# Keldysh exponent for hydrogen: limits, corrections and crossovers

## Premises and the exponent

I work in atomic units ($\hbar=m=e=1$) unless a unit is written. The field is uniform in space, linearly polarised and monochromatic, with peak amplitude $F$, so the force on the electron is $-F\cos\omega t$. The binding energy is $I_p=\kappa^2/2$. One nonrelativistic electron is active, and the force of the core is dropped once it has left. I follow the exponential factor $W=e^{-S}$ of the ionisation rate and leave the prefactor aside. The saddle-point evaluation needs $S\gg1$.

With drift momentum $p$ along the field the free electron has velocity $v=p-(F/\omega)\sin\omega t$. An electron released at time $t'$ carries the bound phase up to $t'$ and the free phase afterwards. Apart from a factor of modulus one, its amplitude contains $e^{i\Phi(t')}$ with

$$\Phi(t')=\int_0^{t'}\left[I_p+\tfrac12v(t)^2\right]dt .$$

The phase is stationary where $v^2/2=-I_p$, which no real time satisfies. For $p=0$ I set $t'=i\tau$ and take the solution with a decaying amplitude:

$$\sinh\omega\tau=\gamma,\qquad \gamma=\frac{\omega\kappa}{F}=\sqrt{\frac{I_p}{2U_p}},\qquad U_p=\frac{F^2}{4\omega^2}.$$

Squaring the modulus of the amplitude gives

$$S=2\int_0^{\tau}\left[I_p-\frac{F^2}{2\omega^2}\sinh^2\omega t\right]dt=\frac{2I_p}{\omega}f(\gamma),$$

$$f(\gamma)=\left(1+\frac1{2\gamma^2}\right)\operatorname{arcsinh}\gamma-\frac{\sqrt{1+\gamma^2}}{2\gamma}.$$

I still have to check that $p=0$ is a maximum of the weight. The integrand vanishes at the saddle, so moving the endpoint does not contribute to a first derivative, and $\partial S/\partial I_p=2\tau$. A transverse momentum replaces $I_p$ by $I_p+p_\perp^2/2$. Along the field, $\partial\Phi/\partial p$ is real at $p=0$, while $\partial^2\Phi/\partial p^2=i[\tau-\kappa/(F\sqrt{1+\gamma^2})]$. To second order,

$$S(p)=S+\frac{p_\parallel^2}{\omega}\left[\operatorname{arcsinh}\gamma-\frac{\gamma}{\sqrt{1+\gamma^2}}\right]+\frac{p_\perp^2}{\omega}\operatorname{arcsinh}\gamma .$$

Since $\operatorname{arcsinh}\gamma=\int_0^\gamma dx/\sqrt{1+x^2}>\gamma/\sqrt{1+\gamma^2}$, both coefficients are positive, and $p=0$ is a local maximum of the weight.

## What dimensions fix

With units restored, the inputs are $I_p$, the force $eF$, $\omega$, $m$ and $\hbar$. Five quantities and three dimensions leave two groups, which I choose as

$$\frac{I_p}{\hbar\omega},\qquad \gamma=\frac{\omega\sqrt{2mI_p}}{eF}.$$

The exponent is a classical action divided by $\hbar$, and $\gamma$ contains no $\hbar$. Hence $S$ must be $I_p/\hbar\omega$ times a function of $\gamma$, as found above.

Substituting $\sinh\omega t=\gamma y$ gives a form from which I can read the limits:

$$S=\frac{\kappa^3}{F}\int_0^1\frac{1-y^2}{\sqrt{1+\gamma^2y^2}}\,dy .$$

Two consequences follow.

- The change $\kappa\to a\kappa$, $F\to a^3F$, $\omega\to a^2\omega$ leaves both $\kappa^3/F$ and $\gamma$ unchanged, and therefore $S$ too.
- At fixed $F$ and $\kappa$ the integral falls as $\gamma$ rises. A higher frequency lowers $S$ and raises $W$.

## Small $\gamma$: the static limit

For $z>0$ the binomial expansion gives the bounds

$$1-\frac z2<\frac1{\sqrt{1+z}}<1-\frac z2+\frac{3z^2}8 .$$

I put $z=\gamma^2y^2$ and integrate against $1-y^2$. The result is a bracket for every $\gamma>0$:

$$\frac{2\kappa^3}{3F}\left(1-\frac{\gamma^2}{10}\right)<S<\frac{2\kappa^3}{3F}\left(1-\frac{\gamma^2}{10}+\frac{9\gamma^4}{280}\right).$$

The leading form $S_T=2\kappa^3/3F$ does not contain $\omega$. The first correction lowers it by $\kappa^5\omega^2/15F^3$.

## Large $\gamma$: the power law

Here I use $\operatorname{arcsinh}\gamma=\ln2\gamma+1/4\gamma^2-3/32\gamma^4+\dots$ and expand the square root to the same order. The terms in $1/4\gamma^2$ without a logarithm cancel:

$$f=\ln2\gamma-\frac12+\frac{\ln2\gamma}{2\gamma^2}+\frac3{32\gamma^4}+\dots$$

The first two terms give

$$W\simeq\left(\frac{\sqrt e}{2\gamma}\right)^{2I_p/\omega}\propto I^{\,I_p/\omega}$$

at fixed $\omega$, because $\gamma^{-2}\propto I$. The power is the ratio $I_p/\omega$, which need not be an integer. The next term adds $(2U_p/\omega)\ln2\gamma$ to $S$. It turns the factor $(2\gamma)^{-2I_p/\omega}$ into $(2\gamma)^{-2(I_p+U_p)/\omega}$, so the threshold is raised by the quiver energy.

## One parameter at a time

| Varied, others fixed | Small value | Large value |
|---|---|---|
| $\omega$ | $S_T-\kappa^5\omega^2/15F^3$ | $(\kappa^2/\omega)[\ln(2\omega\kappa/F)-\tfrac12]$ |
| $F$ | $(\kappa^2/\omega)[\ln(2\omega\kappa/F)-\tfrac12]$ | $S_T(1-\omega^2\kappa^2/10F^2)$ |
| $I_p$ | $(2/3F)(2I_p)^{3/2}(1-\omega^2I_p/5F^2)$ | $(2I_p/\omega)[\ln(2\omega\sqrt{2I_p}/F)-\tfrac12]$ |

In each entry of the logarithmic form the next correction is $+(2U_p/\omega)\ln2\gamma$. The premise $S\gg1$ cuts off three of these directions: large $\omega$, large $F$ and small $I_p$. For small $I_p$ the static form needs $F^{1/3}\ll\kappa\ll F/\omega$, a window that exists if $\omega\ll F^{2/3}$.

The local power of the intensity at fixed $\omega$ joins the two regimes:

$$n=\frac{d\ln W}{d\ln I}=\frac{I_p}{\omega}\,\nu(\gamma),\qquad \nu=\gamma f'=\frac{\gamma\sqrt{1+\gamma^2}-\operatorname{arcsinh}\gamma}{\gamma^2}=2\int_0^1\frac{\gamma y^2\,dy}{\sqrt{1+\gamma^2y^2}} .$$

The integrand grows with $\gamma$, so $\nu$ rises steadily from 0 to 1. Its limits are $\nu\simeq2\gamma/3$, which gives $n\simeq\kappa^3/3F$, and $\nu\simeq1-(\ln2\gamma-\tfrac12)/\gamma^2$.

## Where the crossovers lie

My first idea is to equate the two leading forms, $2\gamma/3$ and $\ln2\gamma-\tfrac12$. This fails. Their difference is smallest at $\gamma=3/2$, where it equals $3/2-\ln3>0$, so the curves never meet.

They do enclose $f$. The integral form gives $f<2\gamma/3$. On the other side, $f-\ln2\gamma+\tfrac12$ tends to zero at large $\gamma$ and has the derivative

$$\frac1{\gamma^2}\left[\frac1{\sqrt{1+\gamma^2}+\gamma}-\frac{\operatorname{arcsinh}\gamma}{\gamma}\right]<0,$$

so it is positive throughout. The static form therefore underestimates $W$, and the power law overestimates it. I can now define crossovers that exist.

1. **Half the full power.** $\nu=1/2$ at $\gamma=$ 0.910. The root is unique because $\nu$ is monotonic.
2. **Equal distance.** $f$ lies midway between the two leading forms at $\gamma=$ 1.78. This root is unique too: $f'=\nu/\gamma<2/3$ makes the distance to the static form grow, while the other distance shrinks.
3. **A factor $e$ in $W$.** Here the size of $S$ matters as well. The leading static correction reaches 1 at $\gamma_T=\sqrt{15F/\kappa^3}$. The leading correction to the power law equals $(\kappa^3/F)\ln(2\gamma)/2\gamma^3$ and falls to 1 at $\gamma_M$, the larger root of $\gamma^3=(\kappa^3/2F)\ln2\gamma$.

The first two are pure numbers. The third defines a band $\gamma_T<\gamma<\gamma_M$ when the two values are in this order. As $F/\kappa^3$ falls, $\gamma_T$ goes to zero and $\gamma_M$ grows without bound, so a weaker field widens the band.

The scaled exponent $\omega S/2I_p=f(\gamma)$ is plotted against $\gamma$ with its two leading forms; no other parameter enters. The full curve stays between them, leaving the static form and approaching the power law as $\gamma$ grows. The vertical line marks $\gamma=$ 1.78, where it lies midway between the two.

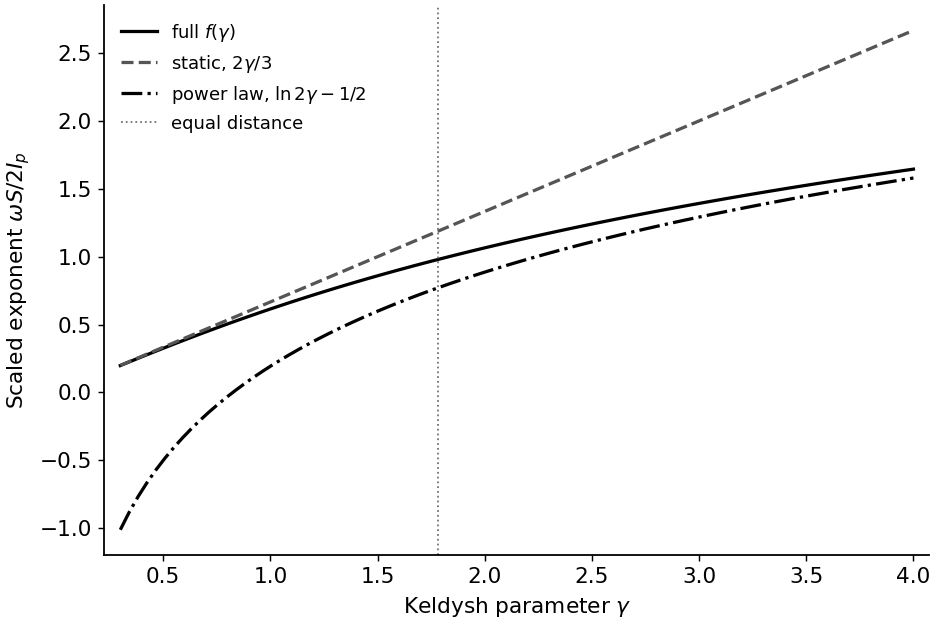

## Numbers for hydrogen

For H I take the nonrelativistic ground state with a fixed nucleus, $I_p=1/2$ and $\kappa=1$, or 13.6 eV. The Coulomb force on the outgoing electron remains dropped, so the exponents below belong to this model. The cycle-averaged intensity at the peak is $I=\tfrac12\varepsilon_0cF^2$ in SI units. At 10¹⁴ W/cm² this gives $F=$ 27.4 V/nm, or 0.0534 atomic units, and $S_T=$ 12.5 for all three wavelengths.

The column $I_1$ gives the intensity at which $\gamma=1$ for the wavelength in question, $I_1=I\gamma^2$.

| $\lambda$ (nm) | $\gamma$ | $U_p$ (eV) | $I_p/\omega$ | $n$ | $S$ | $e^{-S}$ | $I_1$ (W/cm²) |
|---|---|---|---|---|---|---|---|
| 400 | 2.13 | 1.49 | 4.39 | 3.40 | 9.79 | 5.62 × 10⁻⁵ | 4.55 × 10¹⁴ |
| 800 | 1.07 | 5.98 | 8.78 | 4.88 | 11.4 | 1.10 × 10⁻⁵ | 1.14 × 10¹⁴ |
| 2000 | 0.427 | 37.3 | 21.9 | 5.93 | 12.3 | 4.67 × 10⁻⁶ | 1.82 × 10¹³ |

At fixed intensity $S$ grows with wavelength and approaches $S_T$ from below. Next I compare $S$ with the limiting forms. "Corrected" means that the first correction is included.

| $\lambda$ (nm) | $S$ | Static, corrected | Power law | Power law, corrected |
|---|---|---|---|---|
| 400 | 9.786 | 6.802 | 8.350 | 9.749 |
| 800 | 11.42 | 11.07 | 4.529 | 10.37 |
| 2000 | 12.27 | 12.26 | −28.90 | −47.98 |

At 400 nm the corrected power law agrees with $S$ to within 1%. At 2000 nm the corrected static form does so. At 800 nm both corrected forms miss by more than 1%, and I keep the full $f$. The power law gives a negative exponent at 2000 nm, because its leading form changes sign at $\gamma=\sqrt e/2$.

At fixed intensity $\gamma\propto1/\lambda$, which turns the crossovers into wavelengths:

| Criterion | $\gamma$ | $\lambda$ (nm) |
|---|---|---|
| Power-law correction equals 1 | 2.46 | 347 |
| Equal distance | 1.78 | 479 |
| $\gamma=1$ | 1 | 854 |
| Half the full power | 0.910 | 938 |
| Static correction equals 1 | 0.895 | 954 |

Both 400 nm and 800 nm lie inside the band where each leading form has a first correction larger than 1 in the exponent. The wavelength 2000 nm lies outside it, on the static side. There the full exponent differs from $S_T$ by 0.215, so the static form underestimates $W$ by a factor of 1.24.